**Non-locality parameter for inductive heating**

An inductive field penetrates a plasma over a skin depth fixed by the electron conductivity. A local conductivity relates the current at a point to the field at that same point. Thermal motion spoils this relation when electrons cross the field profile before an rf phase change or a collision erases their memory. The derivation below finds the parameter that measures this effect and the two limits it separates.

**Premises and conventions**

1. Plasma fills x > 0. The electron density n is uniform and the ions are at rest. The unperturbed electron distribution f₀ is Maxwellian with temperature T in energy units and ∫f₀ d³v = n.
2. The thermal speed is v_t = √(T/m), the rms value of one velocity component.
3. The field is E(x)e^(−iωt) along y, and the response is linear in E. The field tends to zero as x → ∞.
4. Collisions scatter electrons isotropically at a rate ν > 0 that does not depend on speed.
5. Electrons reflect specularly at x = 0.
6. The displacement current is dropped.

Abbreviations are w = √(ω² + ν²), a = ν − iω, ω_p² = ne²/(ε₀m) and φ = arctan(ν/ω). Hence cos φ = ω/w, sin φ = ν/w and a = −iw e^(iφ).

**Step 1: conductivity at wave number k**

The rf magnetic force does no work on the isotropic f₀: (v × B)·∂f₀/∂v = 0, because ∂f₀/∂v is parallel to v. The perturbation f₁ is driven by ∂f₀/∂v_y = −v_y f₀/v_t² and is therefore odd in v_y. Its angular average vanishes, so isotropic scattering contributes only the loss term −νf₁. The linearised Boltzmann equation is

(a + v_x ∂/∂x) f₁ = −e v_y f₀ E/(m v_t²).

Specular reflection lets the problem be extended to x < 0 with E(−x) = E(x): a reflected electron moves as if it had arrived from the mirror half-space. With E_k = ∫E e^(−ikx) dx, the derivative becomes ik. The current J = −e∫v_y f₁ d³v follows, using the mean value v_t² of v_y²:

J_k = σ(k)E_k,  σ(k) = (ne²/m) ⟨1/(a + ikv_x)⟩.

The brackets denote the Maxwellian average. At k = 0 this is the local conductivity σ₀ = ne²/(ma).

Put v_x = v_t u and define the travel length and its product with k:

ℓ = v_t/w,  s = |k|ℓ.

Averaging over u and −u removes the odd part. Since a² = −w²e^(2iφ),

S(s) ≡ σ(k)/σ₀ = ⟨1/(1 − s²u²e^(−2iφ))⟩.  (1)

Thus ℓ is the thermal travel during the time 1/w, and non-locality enters through kℓ.

**Step 2: field equation**

Faraday's and Ampère's laws give E″ = −iωμ₀J for x ≠ 0. The even extension has a jump 2E′(0⁺) in its slope at x = 0, so on the whole line

E″ + iωμ₀J = 2E′(0⁺)δ(x).

Its Fourier transform is

E_k = −2E′(0⁺)/D(k),  D(k) = k² − iωμ₀σ(k) = k² + κ²S(s),  (2)

κ² = −iωμ₀σ₀ = |κ|²e^(−iφ),  |κ|² = ω_p²ω/(c²w).

For S = 1 the inverse transform is E(x) = E(0)e^(−κx) with Re κ > 0. The local field scale is therefore 1/|κ|. The amplitude decay length is δ = 1/[|κ|cos(φ/2)], which lies between 1/|κ| and √2/|κ|.

**Step 3: the parameter**

Measure k in units of |κ|, with q = k/|κ|. Then s = |q| |κ|ℓ, and (2) becomes

D/|κ|² = q² + e^(−iφ) S(|q|√Λ),  (3)

Λ = (|κ|ℓ)² = v_t² ω_p² ω / [c²(ω² + ν²)^(3/2)].  (4)

The scaled field profile thus depends on Λ and ν/ω alone. Choosing √(2T/m) as the thermal speed instead would double the number assigned to Λ. Choosing δ as the field scale would replace Λ by (ℓ/δ)² = Λcos²(φ/2).

**Step 4: the local limit, Λ ≪ 1**

Subtracting 1 from (1) gives

S − 1 = s²e^(−2iφ) ⟨u²/(1 − s²u²e^(−2iφ))⟩.

With r = s²u², the squared modulus of the denominator is (r − cos 2φ)² + sin² 2φ. For ν ≥ ω, cos 2φ ≤ 0 and the minimum over r ≥ 0 is 1. For ν < ω the minimum is sin² 2φ. Since ⟨u²⟩ = 1,

|S − 1| ≤ s²/M,  M = 1 for ν ≥ ω,  M = 2νω/w² for ν < ω.

At fixed ν/ω and fixed q, s² = q²Λ tends to zero with Λ. Hence S → 1 and (3) takes its local form. The bound also permits the limit s → 0 inside the average, which gives (S − 1)/s² → e^(−2iφ). At |k| = |κ| the leading relative correction to the conductivity therefore has modulus Λ. Local conductivity requires Λ ≪ 1.

**Step 5: the anomalous limit, Λ ≫ 1**

Because Re a > 0, write 1/(a + ikv_x) = ∫₀^∞ exp[−(a + ikv_x)t] dt. The Maxwellian average of exp(−ikv_x t) is exp(−k²v_t²t²/2). Completing the square in t gives, with α = a/w,

S(s) = √(π/2) (α/s) exp[α²/(2s²)] erfc[α/(√2 s)].  (5)

As s → ∞ the exponential and erfc both tend to 1, so S → √(π/2) α/s and

σ(k) → √(π/2) ne²/(m|k|v_t).

Both ν and ω have dropped out of this conductivity. Equation (2) then has the form

D(k) → k² − ik_a³/|k|,  k_a³ = √(π/2) ω_p²ω/(c²v_t).  (6)

This form must be consistent with large s at the wave numbers that shape the field. Multiplying k_a³ by ℓ³ gives

(k_aℓ)³ = √(π/2) Λ.  (7)

At fixed k/k_a ≠ 0, s therefore tends to infinity with Λ, and (6) becomes the limiting field equation. This is the anomalous skin regime.

Its penetration length follows from E(0) = (1/2π)∫E_k dk. With q now denoting k/k_a,

−E(0)/E′(0⁺) = [2/(πk_a)] ∫₀^∞ q dq/(q³ − i) = [2/(3k_a)](1 + i/√3).

The real part of the integral is ∫₀^∞ q⁴dq/(q⁶ + 1) = π/3, and the imaginary part is ∫₀^∞ q dq/(q⁶ + 1) = π/(3√3). The penetration length scales as (c²v_t/(ω_p²ω))^(1/3) and does not contain ν.

**Dependence on frequency**

At fixed n, T and ν, differentiating (4) with respect to ω gives the condition ω² + ν² − 3ω² = 0. Thus Λ is largest at ω = ν/√2, where

Λ_max = [2/(3√3)] [v_tω_p/(cν)]².

If v_tω_p ≪ cν, Λ is small at every driving frequency.

**Numerical illustration: a chlorine discharge**

Take chlorine at 0.5 Pa, driven at 2 MHz, with electron density 10¹⁷ m⁻³. The model assumes an electron temperature of 3 eV, a gas temperature of 400 K and a momentum-transfer rate coefficient K = 10⁻¹³ m³/s. The ideal-gas law then gives ν = Kp/(k_BT_g).

| Quantity | Value |
|---|---|
| ω | 1.26 × 10⁷ s⁻¹ |
| ν | 9.05 × 10⁶ s⁻¹ |
| v_t | 7.26 × 10⁵ m/s |
| Travel length ℓ | 4.69 cm |
| Local field scale 1/\|κ\| | 1.87 cm |
| Λ | 6.32 |
| k_aℓ | 1.99 |

The dropped displacement term ω²/c² is 6.12 × 10⁻⁷ of |κ|².

The travel length exceeds the local field scale and Λ exceeds 1, so the condition for a local conductivity is violated. At |k| = |κ|, equation (5) gives |σ/σ₀| = 0.411, whereas the anomalous limiting form gives 0.499. The model discharge therefore lies between the two limits: its field must be found from (2) with the full conductivity (5).

The full conductivity (5) is compared with its local and anomalous limits by plotting |σ/σ₀| at |k| = |κ| against Λ, with ν/ω held at the discharge's value of 0.720. The full curve follows the local limit at small Λ and approaches the anomalous limit at large Λ. At the discharge's Λ = 6.32, marked by the vertical line, it lies below both.

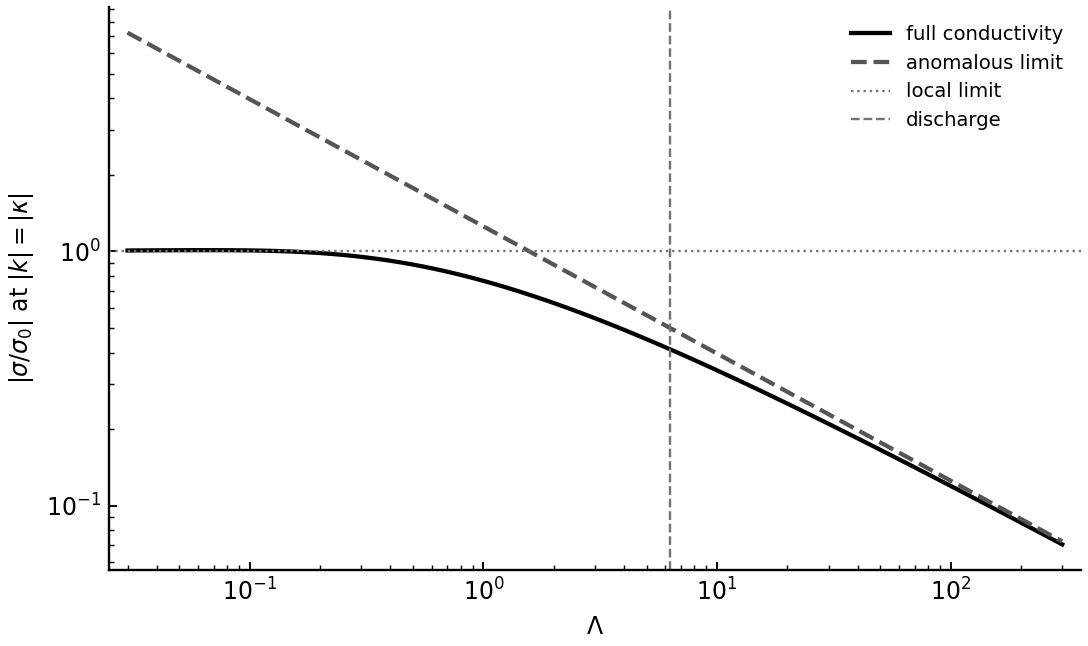

